# Gibbs bound for the two-site Hubbard model of H₂

**Problem.** I model H₂ with one orbital of zero energy per atom,

$$H=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+\text{h.c.}\right)+U\sum_{i=1}^2 n_{i\uparrow}n_{i\downarrow},$$

with assumed hopping $t=$ 1 eV and assumed repulsion $U=$ 4 eV. A reservoir fixes $T=$ 3000 K and $\mu=U/2$. With $\beta=1/kT$ and electron number $N$, I define

$$\Omega[G]=\operatorname{Tr}G\,(H-\mu N+kT\ln G)$$

for density operators $G$ (positive semidefinite, unit trace) on the 16-dimensional Fock space. The equilibrium quantities are

$$\Xi=\operatorname{Tr}e^{-\beta(H-\mu N)},\qquad G_0=e^{-\beta(H-\mu N)}/\Xi,\qquad \Omega_0=-kT\ln\Xi .$$

I want to (a) prove $\Omega[G]\ge\Omega_0$, (b) evaluate $\Omega_0$, and (c) find the best bound from the mean-field operators $G_\Delta=e^{-\beta h}/\operatorname{Tr}e^{-\beta h}$, where

$$h=-t\sum_\sigma\left(c^\dagger_{1\sigma}c_{2\sigma}+\text{h.c.}\right)-\Delta\sum_\sigma\sigma\,(n_{1\sigma}-n_{2\sigma})$$

and $\sigma=\pm1$ stands for $\uparrow,\downarrow$.

**(a) The inequality.** The logarithm of $G_0$ gives $H-\mu N=\Omega_0-kT\ln G_0$, so

$$\Omega[G]-\Omega_0=kT\,D,\qquad D=\operatorname{Tr}G\,(\ln G-\ln G_0).$$

Let $G$ and $G_0$ have orthonormal eigenvectors $|a\rangle$ and $|b\rangle$, with eigenvalues $p_a\ge0$ and $q_b>0$. The weights $w_{ab}=|\langle a|b\rangle|^2$ sum to 1 over either index, hence $\sum_{ab}w_{ab}(q_b-p_a)=0$. Adding this zero, I get

$$D=\sum_{ab}w_{ab}\,q_b\,f(p_a/q_b),\qquad f(x)=x\ln x-x+1,$$

with $0\ln0=0$. Since $f(1)=f'(1)=0$ and $f''=1/x>0$, $f$ is positive for $x\ne1$. Thus $D\ge0$. Equality requires $(p_a-q_b)\langle a|b\rangle=\langle a|G-G_0|b\rangle=0$ for every pair, so it holds if and only if $G=G_0$.

**(b) Equilibrium.** For two electrons, the triplet has energy 0 and the odd combination of doubly occupied sites has energy $U$. The even combination couples to the covalent singlet through $-2t$, giving $U/2\pm R$ with $R=\sqrt{U^2/4+4t^2}$. The full spectrum is:

| $N$ | Energies (degeneracy) |
|---|---|
| 0 | $0$ |
| 1 | $\pm t$ (2 each) |
| 2 | $0$ (3), $U$, $U/2\pm R$ |
| 3 | $U\pm t$ (2 each) |
| 4 | $2U$ |

Summing at $\mu=U/2$,

$$\Xi=e^{\beta U/2}\left[6\cosh(\beta U/2)+8\cosh\beta t+2\cosh\beta R\right].$$

With $kT=$ 0.2585 eV and $R=$ 2.828 eV, I find $\Xi=$ 1.45 × 10⁸ and $\Omega_0=$ -4.859 eV.

**(c) Mean field.** For each spin, $h$ has one-particle levels $\pm E$, with $E=\sqrt{t^2+\Delta^2}$, so $\operatorname{Tr}e^{-\beta h}=[2\cosh(\beta E/2)]^4$. Their Fermi occupations sum to 1 and differ by $\tanh(\beta E/2)$. The lower orbital has site imbalance $\sigma\Delta/E$ and the upper one the opposite, so

$$\langle n_{1\sigma}\rangle=1-\langle n_{2\sigma}\rangle=\frac{1+\sigma m}{2},\qquad m=\frac{\Delta}{E}\tanh\frac{\beta E}{2}.$$

Thus $\langle N\rangle=2$. Because $G_\Delta$ factorises in spin, the interaction energy is $U(1-m^2)/2$. The hopping cancels in $\Omega[G_\Delta]=\langle H-\mu N-h\rangle-kT\ln\operatorname{Tr}e^{-\beta h}$, leaving

$$\Omega(\Delta)=-\frac U2-\frac{Um^2}{2}+2\Delta m-4kT\ln\left(2\cosh\frac{\beta E}{2}\right).$$

This is even in $\Delta$, so I take $\Delta\ge0$. The last term has derivative $-2m$, whence

$$\frac{d\Omega}{d\Delta}=2\Delta\left[1-\frac{U}{2E}\tanh\frac{\beta E}{2}\right]\frac{dm}{d\Delta}.$$

Both factors of $m$ increase with $\Delta$, so $dm/d\Delta>0$. The bracket rises monotonically from −0.918 at $\Delta=0$ towards 1, and its single zero is therefore the minimum. Solving $2E=U\tanh(\beta E/2)$ gives $E=$ 1.998 eV, $\Delta=$ 1.730 eV and $m=$ 0.865. Term by term,

$\Omega_{\min}=$ −2.000 eV − 1.496 eV + 2.993 eV − 3.997 eV = -4.500 eV.

**Result.** For this model, the best mean-field bound lies 0.36 eV above $\Omega_0$, corresponding to $D=$ 1.39. The spin-unpolarised trial $\Delta=0$ gives -4.021 eV, which is 0.84 eV above $\Omega_0$. Spin polarisation tightens the bound, but the remaining gap is positive, so by (a) no $G_\Delta$ equals $G_0$.

The trial field $\Delta$ is varied in the figure, which compares $\Omega(\Delta)$ with the exact $\Omega_0$ at fixed $t=$ 1 eV, $U=$ 4 eV, $T=$ 3000 K and $\mu=U/2$. The bound falls from its unpolarised value to a minimum at $\Delta=$ 1.730 eV, still 0.36 eV above $\Omega_0$, and then rises slowly.

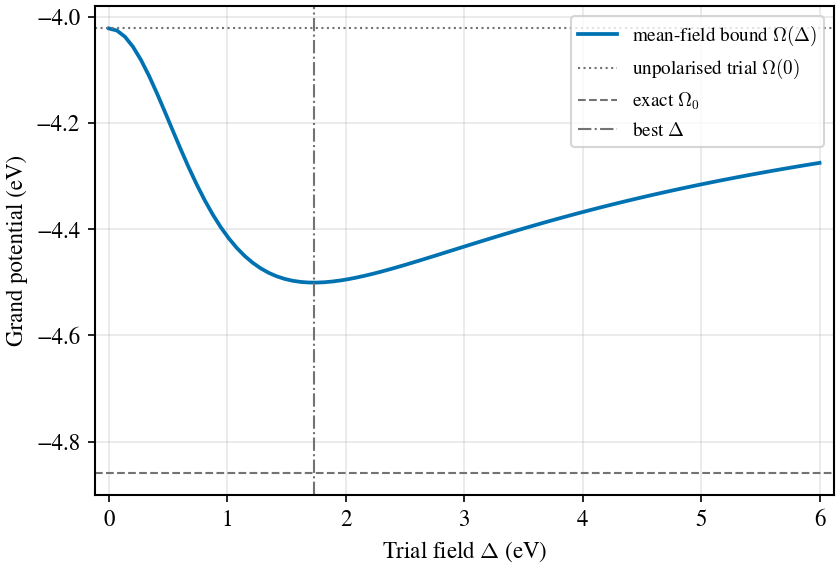

